# Two phase conventions for one dynamical matrix

A crystal has lattice vectors $\mathbf R_l$ and atoms $k$ at positions $\mathbf x_k$ in a primitive cell. The harmonic force constants $\Phi_{\alpha\beta}(0k;lk')$ are real, with Cartesian indices $\alpha,\beta$. The equation of motion for the atoms of cell $0$ is

$$m_k\,\ddot u_\alpha(0k)=-\sum_{l k'\beta}\Phi_{\alpha\beta}(0k;lk')\,u_\beta(lk').$$

Below, each pair $kk'$ labels a $3\times3$ block and the Cartesian indices are suppressed. Where a lattice sum does not converge absolutely, each term carries a factor $e^{-\eta d^2}$, with $d$ the interatomic distance, and $\eta\to0^+$ is taken at the end, at wave vectors where this limit exists. Terms may then be reordered.

## Problem 1: one motion, two matrices

Insert a lattice wave into the equation of motion, first with the phase $\mathbf q\cdot\mathbf R_l$ and then with the phase $\mathbf q\cdot(\mathbf R_l+\mathbf x_k)$. Find the two dynamical matrices and the relation between them.

**Predict first.** Will the two matrices differ in their diagonal blocks, $k=k'$?

### Solution

Write the same displacement in two ways, with $\ddot T=-\lambda T$ and $\lambda=\omega^2$:

$$u(lk)=\frac{e(k)}{\sqrt{m_k}}\,e^{i\mathbf q\cdot\mathbf R_l}\,T(t)=\frac{w(k)}{\sqrt{m_k}}\,e^{i\mathbf q\cdot(\mathbf R_l+\mathbf x_k)}\,T(t).$$

The first form gives $\lambda e=De$ with

$$D_{kk'}(\mathbf q)=\frac{1}{\sqrt{m_km_{k'}}}\sum_l\Phi(0k;lk')\,e^{i\mathbf q\cdot\mathbf R_l}.$$

The second form gives $\lambda w=Cw$ with

$$C_{kk'}(\mathbf q)=\frac{1}{\sqrt{m_km_{k'}}}\sum_l\Phi(0k;lk')\,e^{i\mathbf q\cdot(\mathbf R_l+\mathbf x_{k'}-\mathbf x_k)}.$$

The factor $e^{i\mathbf q\cdot(\mathbf x_{k'}-\mathbf x_k)}$ does not depend on $l$ and leaves the sum:

$$C_{kk'}=e^{-i\mathbf q\cdot\mathbf x_k}\,D_{kk'}\,e^{i\mathbf q\cdot\mathbf x_{k'}}.$$

With $U=\mathrm{diag}(e^{i\mathbf q\cdot\mathbf x_k})$, each phase repeated for the three Cartesian components, this reads

$$\boxed{C(\mathbf q)=U^\dagger(\mathbf q)\,D(\mathbf q)\,U(\mathbf q)}$$

For $k=k'$ the two phases cancel, so the diagonal blocks agree.

## Problem 2: frequencies and eigenvectors

Show that $C$ and $D$ have the same eigenvalues, and convert an eigenvector of $D$ into one of $C$.

**Predict first.** Should the conversion factor for atom $k$ be $e^{+i\mathbf q\cdot\mathbf x_k}$ or $e^{-i\mathbf q\cdot\mathbf x_k}$? Compare the two forms of $u(lk)$.

### Solution

Let $De=\lambda e$ and set $w=U^\dagger e$. Since $UU^\dagger=1$,

$$Cw=U^\dagger DU\,U^\dagger e=U^\dagger De=\lambda w .$$

The map $e\mapsto U^\dagger e$ is invertible, so every eigenvalue occurs in both matrices with the same multiplicity. In components,

$$w(k)=e^{-i\mathbf q\cdot\mathbf x_k}\,e(k).$$

The minus sign compensates the extra $e^{+i\mathbf q\cdot\mathbf x_k}$ in the second form of the wave, so the displacement is unchanged. No step required $\lambda>0$; the relation also covers unstable modes.

## Problem 3: moving by a reciprocal lattice vector

Let $\mathbf G$ be a reciprocal lattice vector, $e^{i\mathbf G\cdot\mathbf R_l}=1$. Compare $D$ and $C$ at $\mathbf q+\mathbf G$ with their values at $\mathbf q$.

**Predict first.** One of the two phases contains lattice vectors alone. Which matrix must therefore be periodic?

### Solution

In $D$ each term gains $e^{i\mathbf G\cdot\mathbf R_l}=1$, hence

$$D(\mathbf q+\mathbf G)=D(\mathbf q).$$

In $C$ each term also gains a factor from the positions within the cell:

$$C_{kk'}(\mathbf q+\mathbf G)=e^{i\mathbf G\cdot(\mathbf x_{k'}-\mathbf x_k)}\,C_{kk'}(\mathbf q).$$

This is again a unitary transformation, with $\mathrm{diag}(e^{i\mathbf G\cdot\mathbf x_k})$, so the frequencies are periodic in both conventions. An eigenvector of $C(\mathbf q)$ turns into one of $C(\mathbf q+\mathbf G)$ when its components are multiplied by $e^{-i\mathbf G\cdot\mathbf x_k}$.

## Problem 4: when is $C$ real?

Suppose every atom is an inversion centre of the crystal. Show that $C(\mathbf q)$ is real for every $\mathbf q$ considered.

**Predict first.** Inversion about atom $k$ sends a neighbour at relative position $\mathbf d$ to $-\mathbf d$. What must be checked before the two terms can be paired in the same block $kk'$?

### Solution

The atom at $-\mathbf d$ must belong to the same sublattice $k'$. Invert about $\mathbf x_k$ and then about $\mathbf x_{k'}$:

$$\mathbf r\;\to\;2\mathbf x_k-\mathbf r\;\to\;\mathbf r+2(\mathbf x_{k'}-\mathbf x_k).$$

The product of two symmetries is a symmetry, so $2(\mathbf x_{k'}-\mathbf x_k)$ is a translation of the crystal. Because the cell is primitive, it is a lattice vector. For $\mathbf d=\mathbf R_l+\mathbf x_{k'}-\mathbf x_k$ we then have

$$-\mathbf d=\big[-\mathbf R_l-2(\mathbf x_{k'}-\mathbf x_k)\big]+\mathbf x_{k'}-\mathbf x_k ,$$

and the bracket is a lattice vector. The atom at $-\mathbf d$ does lie on sublattice $k'$.

Inversion reverses both Cartesian components on which $\Phi_{\alpha\beta}$ depends, and the two signs cancel. The force constants at $\mathbf d$ and $-\mathbf d$ are equal, and the sine parts cancel in pairs:

$$C_{kk'}(\mathbf q)=\frac{1}{\sqrt{m_km_{k'}}}\sum_{\mathbf d}\Phi(\mathbf d)\cos(\mathbf q\cdot\mathbf d).$$

This is real. The other matrix, $D_{kk'}=e^{i\mathbf q\cdot(\mathbf x_k-\mathbf x_{k'})}C_{kk'}$, is a real block times a phase.

## Problem 5: cubic BaTiO₃ at M and R

Take the ideal cubic perovskite structure with lattice constant $a$, in which every atom is an inversion centre. The points are $\mathbf q_M=\frac{\pi}{a}(1,1,0)$ and $\mathbf q_R=\frac{\pi}{a}(1,1,1)$. Find $U$ at both points and determine which blocks of the dynamical matrix must vanish.

**Predict first.** At M and R, $2\mathbf q$ is a reciprocal lattice vector. What does this imply for $D$?

### Solution

Real force constants give $D(-\mathbf q)=D(\mathbf q)^*$. With $2\mathbf q=\mathbf G$, periodicity gives $D(-\mathbf q)=D(\mathbf q-\mathbf G)=D(\mathbf q)$. So $D$ is real at M and R, and by Problem 4 so is $C$.

The phases $e^{i\mathbf q\cdot\mathbf x_k}$ are:

| Atom | $\mathbf x_k/a$ | at M | at R |
|---|---|---|---|
| Ba | $(0,0,0)$ | $1$ | $1$ |
| Ti | $(\frac12,\frac12,\frac12)$ | $-1$ | $-i$ |
| O₁ | $(\frac12,\frac12,0)$ | $-1$ | $-1$ |
| O₂ | $(\frac12,0,\frac12)$ | $i$ | $-1$ |
| O₃ | $(0,\frac12,\frac12)$ | $i$ | $-1$ |

**Pause here.** Two real blocks are related by a factor $i$ or $-i$. What can they be?

They must both be zero. A block may survive if the phases of its two atoms have ratio $1$ or $-1$; it must vanish if the ratio is $\pm i$. Therefore:

- **At M**, the motions of {Ba, Ti, O₁} decouple from those of {O₂, O₃}.
- **At R**, the motion of Ti decouples from that of {Ba, O₁, O₂, O₃}.

Blocks that are allowed can still change sign between conventions. At R, for example, $C_{\mathrm{Ba,O}}=-D_{\mathrm{Ba,O}}$, and the oxygen components of an eigenvector change sign relative to the Ba component.

The Ti block at R simplifies further. Every cubic operation $S$ about Ti maps $\mathbf q_R$ to itself up to a reciprocal lattice vector, and a diagonal block is periodic in both conventions. The $3\times3$ block therefore commutes with all permutations and sign changes of the axes, which makes it a multiple of the identity. Cubic BaTiO₃ thus has, in harmonic theory, a threefold degenerate mode at R in which Ti alone moves.

## Problem 6: numbers from a spring model

Use a model with the cubic perovskite structure and masses of 47.867 amu for Ti and 15.999 amu for O. Forces are proportional to relative displacements. A Ti–O bond has an assumed force constant $\kappa_\parallel=$ 100 N/m along the bond and an assumed $\kappa_\perp=$ 10 N/m across it. A Ba–O bond has an assumed isotropic constant $\kappa_{\rm Ba}=$ 5 N/m. Other pairs do not interact, and rotational invariance is not imposed. Find the frequencies of the modes polarised along $z$ that contain Ti, at M and at R.

**Predict first.** Ti has O₁ neighbours above and below it along $z$. At which of the two points do the contributions of their displacements to the force on Ti cancel?

### Solution

The bonds do not mix Cartesian components, so $z$ motion can be treated alone. Ti has two O neighbours along $z$ and four across; O₁ has two Ti neighbours along $z$ and four Ba neighbours. The diagonal elements are

$$\alpha=\frac{2\kappa_\parallel+4\kappa_\perp}{m_{\rm Ti}},\qquad \beta=\frac{2\kappa_\parallel+4\kappa_{\rm Ba}}{m_{\rm O}} .$$

The coupling of Ti to O₁ is

$$C_{\mathrm{Ti,O_1}}=-\frac{2\kappa_\parallel}{\sqrt{m_{\rm Ti}m_{\rm O}}}\cos\frac{q_za}{2},\qquad D_{\mathrm{Ti,O_1}}=-\frac{\kappa_\parallel}{\sqrt{m_{\rm Ti}m_{\rm O}}}\left(1+e^{iq_za}\right).$$

The Ba–O₁ coupling is proportional to $\cos(q_xa/2)\cos(q_ya/2)$, which is zero at both points in this model. The couplings of Ti to O₂ and O₃ contain $\cos(q_ya/2)$ and $\cos(q_xa/2)$ and vanish too.

**At R**, $q_za=\pi$ and the contributions of the O₁ displacements to the force on Ti cancel. The Ti mode has $\omega^2=\alpha$ and the frequency

$$\nu_R=\frac{\sqrt{\alpha}}{2\pi},$$

which is 8.75 THz.

**At M**, $q_z=0$ and the coupling is $-\gamma$ with $\gamma=2\kappa_\parallel/\sqrt{m_{\rm Ti}m_{\rm O}}$. The two modes of Ti and O₁ have

$$\omega_\pm^2=\frac{\alpha+\beta}{2}\pm\sqrt{\left(\frac{\alpha-\beta}{2}\right)^2+\gamma^2},$$

which gives 3.78 THz and 16.5 THz.

**Last prediction.** Must $\nu_R$ lie between these two values?

Yes. The characteristic polynomial $(\lambda-\alpha)(\lambda-\beta)-\gamma^2$ equals $-\gamma^2<0$ at $\lambda=\alpha$, so $\alpha$ lies between its roots.

The lower branch rises from M to R, where it reaches $\nu_R$, while the upper branch falls but stays above that value. The curves show the two frequencies of the coupled Ti and O₁ motion along $z$ as $q_z$ varies, with $q_x=q_y=\pi/a$ and the masses and force constants of the model held fixed. Between the two points the coupling is $-\gamma\cos(q_za/2)$, which vanishes at R and leaves the Ti mode on its own.

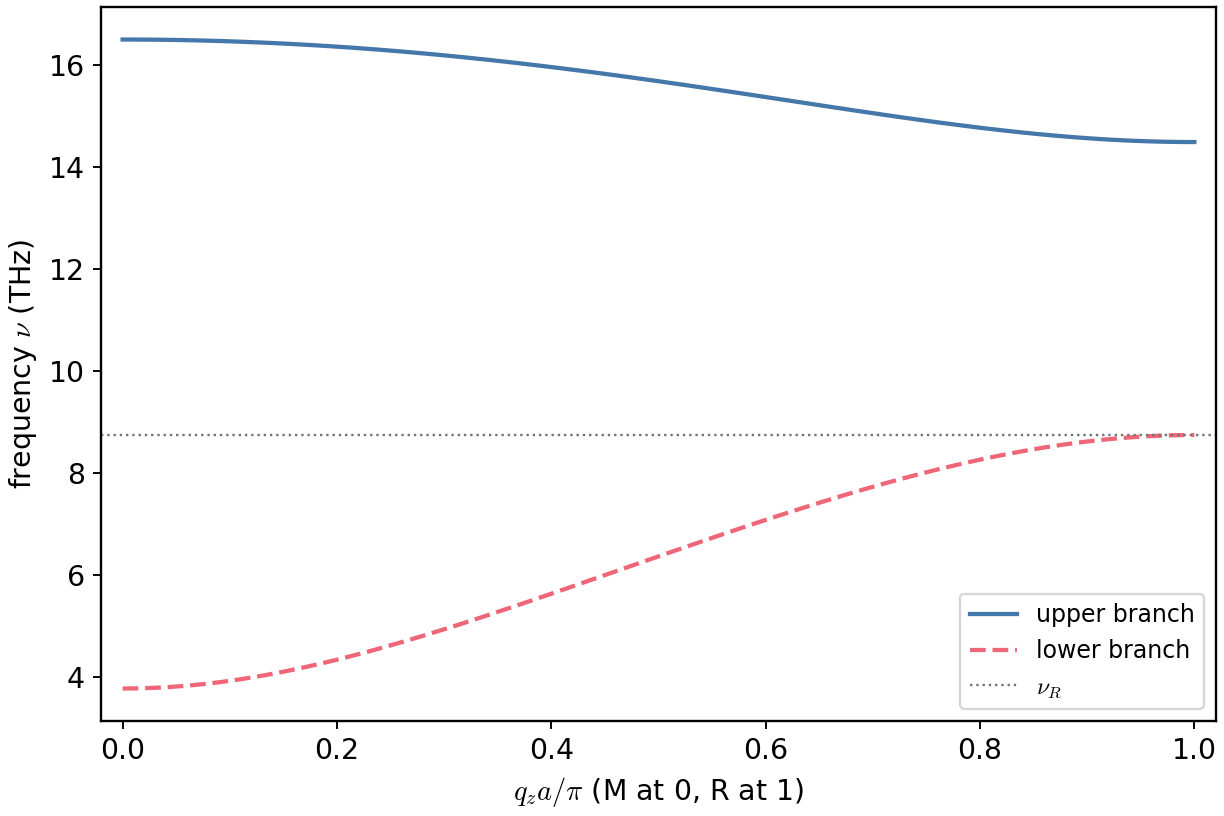

The first row of the eigenvalue equation gives $w(\mathrm{O_1})/w(\mathrm{Ti})=(\alpha-\omega^2)/\gamma$. For the lower mode at M this ratio is 0.564: Ti and O₁ of one cell move in the same direction. Both atoms have the phase $-1$ at M, so $e=-w$ for this mode. The ratio, like the frequencies, is the same in both conventions.